# Bound sheet charge at an N-face GaN/AlGaN interface: a model with four charged planes

Let $z$ point up, along the growth direction. The lower layer L is relaxed AlGaN. The upper layer U is GaN, grown coherently, so both layers have the same in-plane lattice. The result to be derived is

$$\sigma = P_L - P_U ,\qquad P = P_{\rm sp}+P_{\rm pz},$$

where $P_L$ and $P_U$ are components along $+z$, taken at zero electric field, and $\sigma$ is the bound charge per interface area. There is no free charge at the interface.

## Step 1. Build the model

In wurtzite nitrides, the $+c$ direction points from the cation to the nitrogen along the bond parallel to the $c$ axis. N-face growth proceeds along $-c$, so here this bond runs upward from nitrogen to cation.

Keep one bilayer of each material. Each bilayer is a cell of height $h$ containing two rigid planes:

- a nitrogen plane with charge $-s$ per area;
- a cation plane with charge $+s$ per area, a distance $d$ above it.

The pair sits centrally in its cell. Each plane has one ion of charge $\pm q$ per area $A$, so $s=q/A$. The model takes the same $q$ in both materials. Coherence makes $A$ the same, so $s$ is common to both layers.

**Predict:** which way does the dipole of each cell point?

From negative to positive, which is up. The dipole moment per volume is

$$P=\frac{qd}{Ah}=s\,r,\qquad r=\frac dh .$$

## Step 2. Find the fields

Let the four-plane stack stand alone, with no applied field. A plane of charge density $\tau$ produces the field $\tau/2\varepsilon_0$ above itself and $-\tau/2\varepsilon_0$ below.

**Predict:** where in the stack is the field nonzero?

Each cell is neutral, so its two planes cancel outside the gap $d$. Inside the gap both contribute $-s/2\varepsilon_0$, giving $-s/\varepsilon_0$. The average over a cell is therefore

$$\bar E=-\frac{s}{\varepsilon_0}\frac dh=-\frac{P}{\varepsilon_0}.$$

Now replace the planes by two smooth layers with these average fields. Gauss's law assigns to their interface the charge

$$\sigma=\varepsilon_0(\bar E_U-\bar E_L)=P_L-P_U=s\,(r_L-r_U).$$

Thicker layers give the same answer: a neutral cell adds no field to its neighbours, so repeating cells leaves both averages unchanged.

## Step 3. Choose a reference

In an ideal tetrahedral bilayer, the vertical bond has length $\ell$ and the other three bonds rise by $\ell/3$. Hence $h=4\ell/3$ and $r=3/4$. Measure polarisation from this ideal structure:

$$\tilde P=s\left(r-\tfrac34\right).$$

**Predict:** does this subtraction alter $\sigma$?

No. The subtracted term $3s/4$ is the same on both sides of a coherent interface. Physically, it corresponds to a plate of charge density $+3s/4$ below the stack and one of $-3s/4$ above it. They add the same upward field to both layers and leave the jump unchanged.

## Step 4. Strain the GaN

Let $\epsilon_1$ be the in-plane strain of GaN relative to its relaxed state and $\epsilon_3$ its strain along $z$. The top surface is free, so in linear elasticity the normal stress vanishes:

$$2C_{13}\epsilon_1+C_{33}\epsilon_3=0
\quad\Rightarrow\quad
\epsilon_3=-\frac{2C_{13}}{C_{33}}\epsilon_1 .$$

As the model's rule for the internal coordinate, $d_U$ keeps its relaxed value. With subscript 0 for relaxed GaN,

$$s=\frac{s_0}{(1+\epsilon_1)^2},\qquad r_U=\frac{r_{U0}}{1+\epsilon_3}.$$

**Predict:** GaN is compressed in the plane. Does $r_U$ rise or fall?

The layer grows taller, $\epsilon_3>0$, while $d_U$ stays fixed. So $r_U$ falls, and the closed form is

$$\boxed{\;\sigma=\frac{s_0}{(1+\epsilon_1)^2}\left[r_L-\frac{r_{U0}}{1-2(C_{13}/C_{33})\,\epsilon_1}\right]\;}$$

To recover the usual two parts, define

$$\tilde P_{U,\rm sp}=s_0\left(r_{U0}-\tfrac34\right),\qquad
\tilde P_{U,\rm pz}=\tilde P_U-\tilde P_{U,\rm sp}.$$

The lower layer is relaxed, so its piezoelectric part is zero. To first order in strain, the upper layer has

$$\tilde P_{U,\rm pz}\simeq-2s_0\left(r_{U0}-\tfrac34\right)\epsilon_1-s_0r_{U0}\,\epsilon_3 .$$

This is the linear piezoelectric law, with coefficients supplied by the model and components taken along $+z$.

## Step 5. Put in numbers

The compiled value for GaN is $C_{33}$ = 398 GPa (Oses 2018). The other inputs are assumed model parameters:

| Assumed parameter | Value |
|---|---|
| ion charge $q/e$ | 2.7 |
| relaxed in-plane lattice constant of U | 0.319 nm |
| in-plane compression of U, $-\epsilon_1$ | 0.7 % |
| $C_{13}$ of U | 100 GPa |
| $r_L$ | 0.757 |
| $r_{U0}$ | 0.754 |
| $h_L$ | 0.256 nm |
| $h_{U0}$ | 0.259 nm |

For a hexagonal plane with lattice constant $a$, $A=\sqrt3\,a^2/2$. The common plane charge is then $s$ = 4.98 C/m². The vertical strain is $\epsilon_3$ = 0.352 %, and the strained ratio is $r_U$ = 0.75136.

**Predict:** both polarisations point up. What sign has $\sigma$?

The lower layer has the larger ratio, so the charge is positive:

| Quantity, measured from the ideal structure | Value in C/m² |
|---|---|
| $\tilde P_L$ | 0.0348 |
| $\tilde P_{U,\rm sp}$ | 0.0196 |
| $\tilde P_{U,\rm pz}$ | -0.0129 |
| $\tilde P_U$ | 0.0068 |
| $\sigma=\tilde P_L-\tilde P_U$ | 0.0281 |

The first-order formula gives -0.0127 C/m² for the piezoelectric part. Neutralising $\sigma$ takes an electron sheet density of $\sigma/e$ = 1.75 × 10¹³ cm⁻². These results belong to the model, since they rest on its assumed parameters.

The bound charge $\sigma$ and the polarisations $\tilde P_L$ and $\tilde P_U$ are plotted against the in-plane compression of GaN, with $q/e$ = 2.7, the relaxed lattice constant 0.319 nm, $r_L$ = 0.757, $r_{U0}$ = 0.754, $C_{13}$ = 100 GPa and $C_{33}$ = 398 GPa held fixed. Compression lowers $\tilde P_U$ through zero while $\tilde P_L$ hardly changes, so $\sigma$ grows steadily. Even without strain, $\sigma$ is 0.0147 C/m², the difference of the spontaneous parts alone.

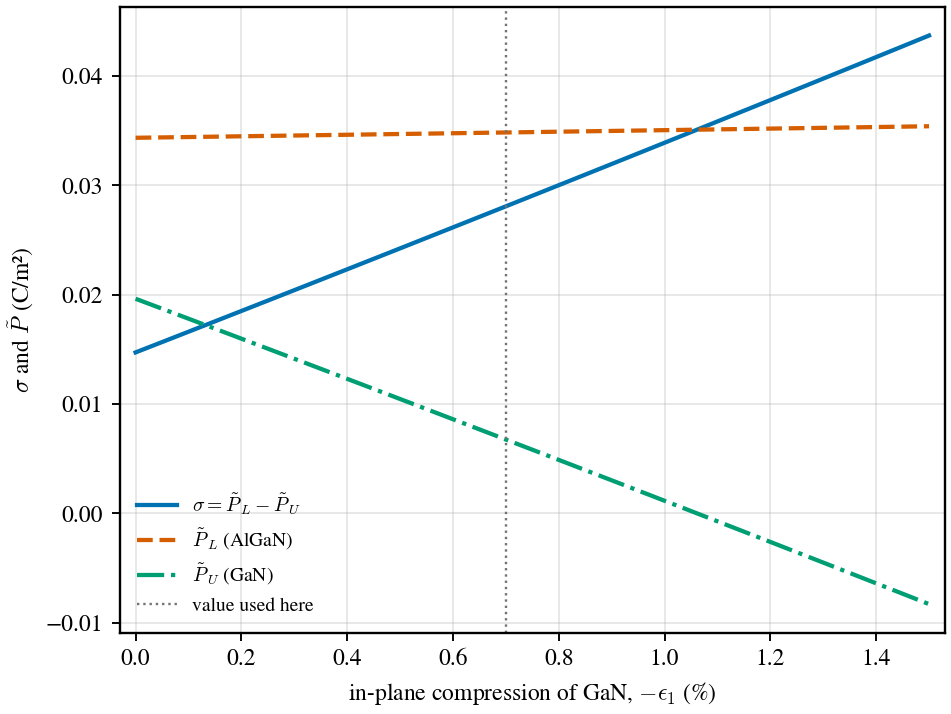

## Step 6. Compare with the general statement

For any polarisation that varies along $z$ alone, the bound charge density is $\rho_b=-dP/dz$. Integrate across a smooth transition:

$$\sigma=-\int_{\rm L}^{\rm U}\frac{dP}{dz}\,dz=P_L-P_U .$$

The profile drops out; the two end values remain. Now compare this with the field jump obtained by adding the fields of all four planes and averaging over each cell:

| Route | $\sigma$ in C/m² |
|---|---|
| four planes, $\varepsilon_0(\bar E_U-\bar E_L)$ | 0.02809 |
| general statement, $P_L-P_U$ | 0.02809 |

The two routes agree, as the algebra of Step 2 requires.

## Step 7. Invert the crystal

Keep AlGaN below, GaN above and both strain states, but turn the growth face from N-face to metal-face.

**Predict:** what happens to each term?

The cation plane now lies below the nitrogen plane across the gap $d$. Every dipole reverses, and so does the ideal reference. Both the spontaneous and the piezoelectric parts change sign:

$$\sigma_{\text{metal-face}}=(-P_L)-(-P_U)=-\sigma .$$

The four-plane calculation gives -0.02809 C/m² for the inverted stack.

Exchanging the layers, with each layer's polarisation held fixed, also reverses the sign. Doing both restores it. Thus, in this model, metal-face AlGaN on GaN has the same positive $\sigma$ as N-face GaN on AlGaN, provided each material keeps its strain state.

## Check yourself

**1. Can the reference be dropped halfway?** Repeat the calculation with $P=sr$, without subtracting the ideal structure.

| Quantity, without reference | Value in C/m² |
|---|---|
| $P_L$ | 3.7684 |
| $P_{U,\rm sp}$ | 3.7011 |
| $P_{U,\rm pz}$ | 0.0392 |
| $\sigma$ | 0.0281 |

The piezoelectric part has changed sign, yet $\sigma$ is the same. The reason is that the reference for relaxed GaN is $3s_0/4$, while that for strained GaN is $3s/4$. Consequently

$$P_{U,\rm pz}-\tilde P_{U,\rm pz}=\tfrac34(s-s_0).$$

Combining the spontaneous values from this table with the piezoelectric value from Step 5 would produce an error of 0.0521 C/m², larger than $\sigma$ itself. Both parts must use one reference.

**2. What field does the charge produce in a polarisable layer?** Let each layer also respond linearly to the field, with relative permittivity $\varepsilon$. Then $D=\varepsilon_0\varepsilon E+P$ is continuous, and

$$\varepsilon_0\varepsilon_UE_U-\varepsilon_0\varepsilon_LE_L=P_L-P_U=\sigma .$$

The zero-field polarisations still set the source charge. Suppose the lower layer is field-free, and give the upper layer the compiled static dielectric constant of GaN parallel to $c$, 10.4 at 300 K (Ioffe Institute). The field in the model's upper layer is

$$E_U=\frac{\sigma}{\varepsilon_0\varepsilon_U},$$

which equals 0.305 V/nm and points up, away from the positive sheet. An electron in this layer is therefore pushed down, towards the interface.